Question: Which way does the collapse of J(0,J) and J(1,J) move when I change the masses or the shape of the molecule?

I am modelling an SO₂-like process gas as a rigid, bent, symmetric XY₂ molecule. The masses are mX = 32 amu and mY = 16 amu, and I assume a bond length r = 1.4 Å and a bond angle θ = 120° as round model parameters. When I diagonalise the rotor Hamiltonian, the two lowest levels of a given J run together. They are 53.7 GHz apart at J = 1 and 9.97 MHz apart at J = 40.

What happens to the splitting at J = 40 if I make one of these changes at a time?

(a) Stretch both bonds to 1.5 Å.
(b) Raise mX to 34 amu.
(c) Raise mY to 18 amu.
(d) Open or close the angle by 2°.
(e) Go up to J = 50.

My guess is that heavier atoms shrink every rotational interval, this one included. Can the sign and size be predicted before diagonalising again? And does the doublet at the top, J(J,0) and J(J,1), respond in the same way?

Answer

The interval is a tunnelling splitting, and it falls exponentially with J at a rate set by the ratio of two moments of inertia. A change in that ratio is therefore amplified by J. For this splitting at J = 40, your guess holds for the central atom and fails for the outer ones: change (b) multiplies the splitting by 0.665, but change (c) multiplies it by 1.95, although it lowers all three rotational constants.

Conventions

Take a rigid rotor without external fields, with integer J. Angular momenta are in units of ħ and energies are given as frequencies:

H = A Ja² + B Jb² + C Jc²,  A > B > C,   (1)

with A = h/(8π²Ia), and likewise for B and C. Levels are labelled J(Ka,Kc), and the two extreme splittings are

Δc = E[J(1,J)] − E[J(0,J)],  Δa = E[J(J,0)] − E[J(J,1)].

All numbers below belong to your model with its assumed geometry.

Both splittings are differences of eigenvalues of (1). If the Y nuclei are identical with spin 0, the vibronic state is totally symmetric and the twofold axis is b, exchange symmetry removes the levels with odd Ka + Kc. Then J(0,J) remains for even J and J(1,J) for odd J, and Δc appears as a staggering of these levels by ∓Δc/2 about the doublet means.

The tunnelling exponent

Treat the angular momentum as a classical vector of length J in the molecular frame. The energy has two equal minima, CJ², with the vector along +c and along −c. The lower doublet consists of the even and odd combinations of these two motions.

Use K = Jc and its conjugate angle φ, so that Ja = √(J² − K²) cos φ and Jb = √(J² − K²) sin φ. Then

H = CJ² + ½(J² − K²)[(A − C) + (B − C) + (A − B) cos 2φ].   (2)

For a symmetric double well the WKB splitting is proportional to ν exp(−S). Here ν is the frequency of small oscillations in one well, and S = ∫|Im φ| dK is taken across the forbidden region. The premises are J ≫ 1 and S ≫ 1.

To go from K = −J to K = +J at the energy CJ², the square bracket in (2) has to vanish. No real angle achieves this, but φ = π/2 + iηc/2 does, with

ηc = arccosh[((A − C) + (B − C))/(A − B)].   (3)

The imaginary part does not depend on K, so integrating ηc/2 from −J to +J gives S = Jηc. A second path, at Re φ = 3π/2, differs in phase by 2πJ and adds constructively for integer J.

For the upper doublet use K = Ja and the angle conjugate to it:

H = AJ² − ½(J² − K²)[(A − B) + (A − C) − (B − C) cos 2φ].

At the energy AJ² the bracket vanishes for φ = iηa/2, so S = Jηa with

ηa = arccosh[((A − B) + (A − C))/(B − C)].   (4)

The power of J

Near the c axis, H − CJ² = (A − C)Ja² + (B − C)Jb² is a harmonic oscillator of frequency ν = J√[4(A − C)(B − C)]. The doublet lies ν/2 above the minimum. Insert this energy in (2), expand to first order, and use (A − B) sinh ηc = ν/J:

Im φ ≈ ηc/2 − J/[2(J² − K²)].

The turning points now lie a distance of order one from K = ±J. Integrating between them gives S = Jηc − ½ ln J + constant at large J. Replacing the length J by √[J(J + 1)] alters the constant. Thus exp(−S) gains a factor √J, and ν supplies another factor J. The same steps with A and C interchanged apply at the energy maximum, so

Δc ∝ J^(3/2) exp(−Jηc),  Δa ∝ J^(3/2) exp(−Jηa).   (5)

A check against the Wang formula

In the basis of eigenstates of Jc, the nonzero matrix elements of (1) are

⟨K|H|K⟩ = ½(A + B)[J(J + 1) − K²] + CK²,
⟨K+2|H|K⟩ = ¼(A − B)√[(J − K)(J − K − 1)(J + K + 1)(J + K + 2)],   (6)

together with the transposed elements. For the basis of Ja, replace (A, B, C) by (B, C, A).

Define D = A − (B + C)/2 and the asymmetry parameter bₚ = ½(C − B)/D. In the Ja basis, K = −J is joined to K = +J in J steps. The J couplings multiply to (|bₚ|D/2)^J (2·J)!, and the J − 1 energy denominators D(J² − K²) multiply to (4D)^(J−1) [(J − 1)!]². Twice the quotient is the Wang formula for Ka = J, to lowest order in bₚ:

Δa = 8D (|bₚ|/8)^J (2·J)!/[(J − 1)!]².   (7)

Stirling's formula turns this into (8/√π) D J^(3/2) (|bₚ|/2)^J. Equation (4) reads cosh ηa = 1/|bₚ|, so exp(−ηa) tends to |bₚ|/2 for small bₚ. Both the exponent and the power in (5) are reproduced.

The bent XY₂ molecule

With M = mX + 2mY, the moments about the centre of mass are

Ia = (2mXmY/M) r² cos²(θ/2),  Ib = 2mY r² sin²(θ/2),  Ic = Ia + Ib.

Define the shape ratio

ρ = B/A = (mX/M) cot²(θ/2),   (8)

and require ρ < 1, which makes the twofold axis the b axis. Since A = B/ρ and C = B/(1 + ρ), equations (3) and (4) become

ηc = ln[(1 + ρ)/(1 − ρ)],  cosh(ηa/2) = 1/ρ.   (9)

Raising ρ moves the molecule towards the oblate symmetric top, where Jc is conserved and Δc vanishes.

Your model has A = 64.46 GHz, B = 10.74 GHz, C = 9.209 GHz and ρ = 0.1667. Hence ηc = 0.3365, and Jηc = 13.5 at J = 40.

The matrix H/B is fixed by J and ρ, so we can write Δc = B g J^(3/2) exp(−Jηc) with a dimensionless g. By (5), g tends to a function of ρ at large J. A change in ηc is multiplied by J and a change in ln g is not, so the prediction holds g fixed. With primes marking the changed system,

Δc′/Δc ≈ (B′/B) (J′/J)^(3/2) exp(Jηc − J′ηc′).   (10)

For small changes at fixed J this is

δ ln Δc ≈ δ ln B − Λ δ ln ρ,  Λ = 2Jρ/(1 − ρ²),   (11)

with Λ = 13.7 in your case. The moments of inertia give, with δθ in radians,

δ ln B = −δ ln mY − δ ln(r²) − cot(θ/2) δθ,
δ ln ρ = (2mY/M)(δ ln mX − δ ln mY) − (2/sin θ) δθ.

Predictions by reasoning

(a) Longer bonds. The length cancels from ρ, so the exponent stays put and the whole Hamiltonian scales as 1/r². The splitting falls, by the factor 0.871.

(b) Heavier central atom. X lies on the b axis, so B is unchanged, while Ia grows. Then ρ rises, the tunnelling action grows and the splitting falls. The coefficient of δ ln mX in (11) is −2ΛmY/M = −6.86. With δ ln mX = 0.0606, expect a factor of about 0.66.

(c) Heavier outer atoms. Two effects compete. B falls as 1/mY, which lowers the splitting. But Ib grows faster than Ia, so ρ falls and tunnelling becomes easier. The coefficient of δ ln mY is −1 + 2ΛmY/M = +5.86, so the second effect wins. With δ ln mY = 0.118, expect a factor of about 2.0.

The two mass coefficients add up to −1, as they must: scaling all masses together leaves ρ fixed and divides H by the scale factor.

(d) Bond angle. Opening the angle brings the atoms closer to the a axis and moves the Y atoms away from the b axis. Then ρ falls and the splitting rises. The coefficient of δθ is 2Λ/sin θ − cot(θ/2) = +31.1 per radian, or 0.543 per degree. Expect the splitting to be multiplied by about 3.0 on opening by 2°, and divided by about that factor on closing.

(e) Higher J. Each unit of J multiplies the exponential by (A − B)/(A + B) = 0.714. Going to J = 50 gives 0.0346 from the exponential and 1.40 from the power, so the splitting falls by the factor 0.0483.

The calculation

For each case, build the matrix (6) on K = −J, −J + 2, …, J and subtract its lowest eigenvalue from the next one. The table compares the resulting ratio Δc′/Δc with (10), evaluated for the finite change. The reference value is Δc = 9.97 MHz.

change | ρ′ | ηc′ | B′/B | ratio from (10) | ratio from the matrix
(a) longer bonds | 0.1667 | 0.3365 | 0.871 | 0.871 | 0.871
(b) heavier X | 0.1717 | 0.3469 | 1 | 0.660 | 0.665
(c) heavier Y | 0.1569 | 0.3163 | 0.889 | 1.99 | 1.95
(d) angle opened | 0.1536 | 0.3097 | 0.980 | 2.86 | 2.79
(d) angle closed | 0.1805 | 0.3650 | 1.02 | 0.326 | 0.333
(e) higher J | 0.1667 | 0.3365 | 1 | 0.0483 | 0.0489

Every predicted sign is confirmed, and every ratio from (10) lies within 3 % of the matrix result. The remaining difference is the change in g, which is zero in row (a).

The sign in row (c) depends on J. At J = 1, equation (6) gives Δc = A − B, and the heavier outer atoms multiply this by 0.956, in line with your guess. At J = 40 the change in the exponent outweighs the fall of the rotational constants.

The ratios Δc′/Δc fan out as J grows: they rise for the changes that lower ρ and fall for those that raise it, while the longer bonds give 0.871 at every J. The curves show (10) for changes (a) to (d), made one at a time and each compared with the original molecule at the same J. The points are the matrix results at J = 40.

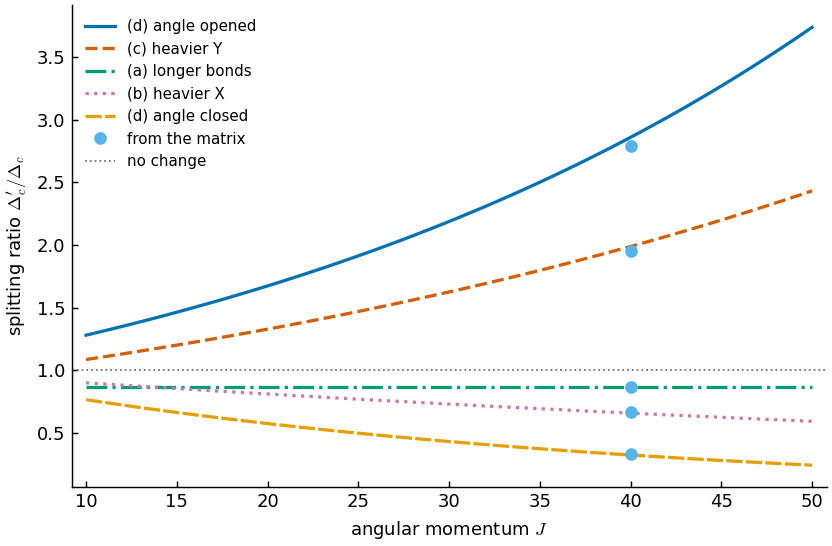

The same numbers tell you how far the collapse moves along the J ladder. By (5), ln Δc falls by about ηc′ − (3/2)/J per unit of J in the changed molecule. The original splitting is therefore recovered after a shift

δJ ≈ ln(Δc′/Δc)/[ηc′ − (3/2)/J].

For the opened angle, the ratio from (10) predicts δJ = +3.9. Diagonalisation gives 12.3 MHz at J = 43 and 9.35 MHz at J = 44. These bracket the original 9.97 MHz, so the collapse is postponed by between 3 and 4 units of J, as predicted.

The upper doublet

From (9),

dηc/d ln ρ = 2ρ/(1 − ρ²) > 0,  dηa/d ln ρ = −2/√(1 − ρ²) < 0.

Any change of shape that speeds up the collapse of one extreme doublet therefore slows that of the other.

Your model has ηa = 4.96 and |bₚ| = 0.0141. At J = 4, the two highest eigenvalues of the matrix in the Ja basis differ by 4.69 kHz, and (7) gives 4.69 kHz. For small bₚ and fixed J, equation (7) makes Δa proportional to D exp(−Jηa), so the predicted response is

Δa′/Δa ≈ (D′/D) exp[−J(ηa′ − ηa)].

At J = 4 the results are:

change | predicted ratio | ratio from the matrix
(b) heavier X | 1.23 | 1.23
(c) heavier Y | 0.584 | 0.584
(d) angle opened | 0.557 | 0.557

The predictions agree with the matrix to within 1 %. The heavier central atom widens the upper doublet at J = 4 and narrows the lower one at J = 40, while the heavier outer atoms and the wider angle each narrow the upper doublet and widen the lower one.